\section*{Rinse water in air: how does conductivity respond to carbon dioxide?}

\subsection*{Question}

Ultrapure rinse water stands open to air and has reached equilibrium with it. The air has a CO$_2$ partial pressure $p_0$ of 40 Pa. One condition is then changed, the temperature stays fixed, and equilibrium is reached again. In which direction, and by what factor, does the conductivity of the water move in each case?

\begin{enumerate}
\item[(a)] The CO$_2$ partial pressure is multiplied by 4.
\item[(b)] The CO$_2$ partial pressure is multiplied by 1.1.
\item[(c)] Nitrogen is added until the total pressure has doubled, while the CO$_2$ partial pressure is held at $p_0$.
\item[(d)] A scrubber multiplies the CO$_2$ partial pressure by 0.001.
\end{enumerate}

\subsection*{The control law}

The model rests on these premises. CO$_2$ is the one component of the air that forms ions in the water, and the water holds no other solutes that do. Carbonate, CO$_3^{2-}$, is neglected. The solution is ideal and dilute, so concentrations replace activities and each ion has a constant molar conductivity $\Lambda$. The Henry constant $K_H$ is the concentration of dissolved CO$_2$, hydrated or not, divided by its partial pressure $p$. It does not depend on the total pressure.

Write $h$ for the concentration of H$^+$. The two equilibria give
\begin{equation}
[\mathrm{HCO_3^-}]=\frac{K_1K_Hp}{h},\qquad [\mathrm{OH^-}]=\frac{K_w}{h}.
\end{equation}
Electroneutrality requires $h=[\mathrm{HCO_3^-}]+[\mathrm{OH^-}]$. Multiplying by $h$ gives
\begin{equation}
h=\sqrt{K_w+A},\qquad A=K_1K_Hp .
\end{equation}
The conductivity is the sum of concentration times molar conductivity over the three ions:
\begin{equation}
\kappa=\frac{(\Lambda_{\mathrm H}+\Lambda_{\mathrm{HCO_3}})\,A+(\Lambda_{\mathrm H}+\Lambda_{\mathrm{OH}})\,K_w}{\sqrt{A+K_w}} .
\end{equation}
For $A\gg K_w$ this becomes the square-root law
\begin{equation}
\kappa\simeq(\Lambda_{\mathrm H}+\Lambda_{\mathrm{HCO_3}})\sqrt{K_1K_Hp}.
\end{equation}
Doubling the conductivity therefore takes four times the CO$_2$ pressure.

\subsection*{Prediction by reasoning}

\textbf{(a) Up, by a factor of 2.} More dissolved CO$_2$ makes more H$^+$ and HCO$_3^-$. The two ions form in pairs, and the product of their concentrations is proportional to $p$. Each concentration therefore grows as $\sqrt p$.

\textbf{(b) Up, by slightly less than half the relative rise in pressure.} For a small relative change $x>0$, the law gives $\sqrt{1+x}<1+x/2$. The increase in conductivity is thus slightly below 5.0 percent.

\textbf{(c) No change.} The law contains the partial pressure of CO$_2$, not the total pressure. Nitrogen adds no ions, and $p$ has stayed the same.

\textbf{(d) Down, but by less than the square root suggests.} Without CO$_2$, the ions of water itself leave a floor
\begin{equation}
\kappa_w=(\Lambda_{\mathrm H}+\Lambda_{\mathrm{OH}})\sqrt{K_w}.
\end{equation}
To see whether $\kappa$ can fall below this floor, differentiate the full expression:
\begin{equation}
\frac{d\kappa}{dA}=\frac{(\Lambda_{\mathrm H}+\Lambda_{\mathrm{HCO_3}})A+(\Lambda_{\mathrm H}+2\Lambda_{\mathrm{HCO_3}}-\Lambda_{\mathrm{OH}})K_w}{2(A+K_w)^{3/2}} .
\end{equation}
If $\Lambda_{\mathrm{OH}}<\Lambda_{\mathrm H}+2\Lambda_{\mathrm{HCO_3}}$, the slope is positive for every $A\ge0$, and $\kappa$ stays above $\kappa_w$ as long as any CO$_2$ remains. A square-root prediction below the floor must then be rejected.

\subsection*{Check by calculation}

The model uses these assumed parameters:

\begin{itemize}
\item $K_1$: 4.5 × 10⁻⁴ mol/m$^3$
\item $K_H$: 3.4 × 10⁻⁴ mol/(m$^3$\,Pa)
\item $K_w$: 10⁻⁸ mol$^2$/m$^6$
\item $\Lambda_{\mathrm H}$, $\Lambda_{\mathrm{HCO_3}}$, $\Lambda_{\mathrm{OH}}$: 0.035, 0.0045 and 0.02 S\,m$^2$/mol
\end{itemize}

They satisfy the condition on the slope. All results below belong to this model.

Let $s=p/p_0$, $A_0=K_1K_Hp_0$ and $r=K_w/A_0$, and let $g=(\Lambda_{\mathrm H}+\Lambda_{\mathrm{OH}})/(\Lambda_{\mathrm H}+\Lambda_{\mathrm{HCO_3}})$. The full expression then reads
\begin{equation}
\kappa(s)=(\Lambda_{\mathrm H}+\Lambda_{\mathrm{HCO_3}})\sqrt{A_0}\;\frac{s+gr}{\sqrt{s+r}} .
\end{equation}

In the original air, $A_0/K_w$ is 612, and the conductivity is 9.79 × 10⁻⁵ S/m. The square-root law gives 9.77 × 10⁻⁵ S/m. The responses are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $\sqrt{s}$ & $\kappa(s)/\kappa(1)$ & $\kappa(s)$ in S/m\\
\hline
(a) & 2.000 & 1.998 & 1.96 × 10⁻⁴\\
(b) & 1.049 & 1.049 & 1.03 × 10⁻⁴\\
(c) & 1 & 1 & 9.79 × 10⁻⁵\\
(d) & 0.0316 & 0.0637 & 6.24 × 10⁻⁶\\
\hline
\end{tabular}
\end{center}

Cases (a) and (b) follow the square root closely. Solving $\kappa(s)=2\kappa(1)$ with the full expression gives $s$ as 4.009, which confirms the fourfold pressure needed for doubling.

In case (d), $A$ has dropped below $K_w$, so the premise of the square-root law is gone. The law would give 3.09 × 10⁻⁶ S/m, below the floor of 5.50 × 10⁻⁶ S/m. The full expression stays above the floor: the conductivity falls by a factor of 15.7, whereas the square root would have promised 31.6.

Conductivity $\kappa$ is plotted against the CO$_2$ partial pressure $p$, with the equilibrium constants, the Henry constant and the molar conductivities fixed at the values listed above. At high pressure the full expression and the square-root law coincide. Toward low pressure, around and below $A=K_w$ at 0.065 Pa, the full expression levels off at the floor $\kappa_w$, while the square-root law crosses the floor and keeps falling.

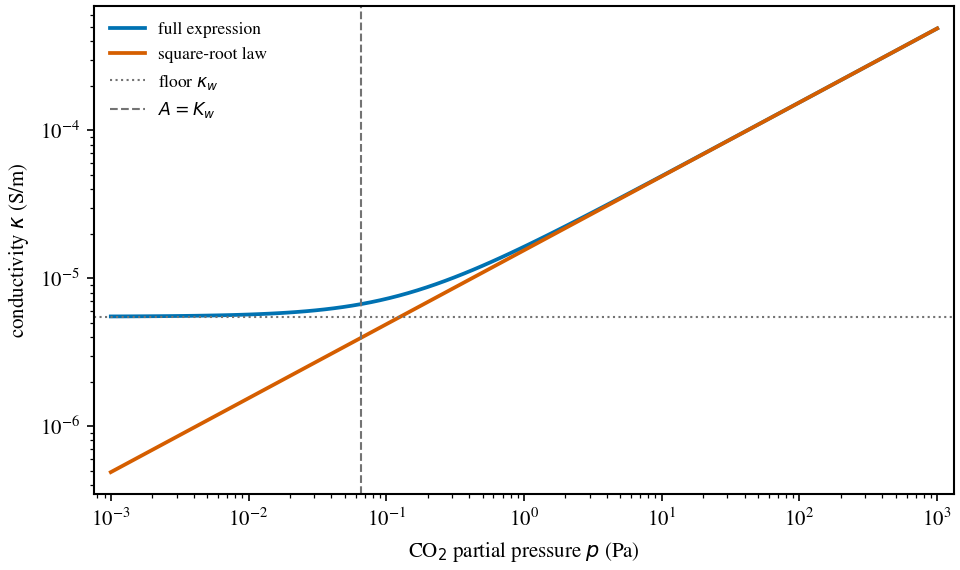

For a conductivity setpoint in the range $A\gg K_w$, the control rule is
\begin{equation}
\frac{p_2}{p_1}=\left(\frac{\kappa_2}{\kappa_1}\right)^2 .
\end{equation}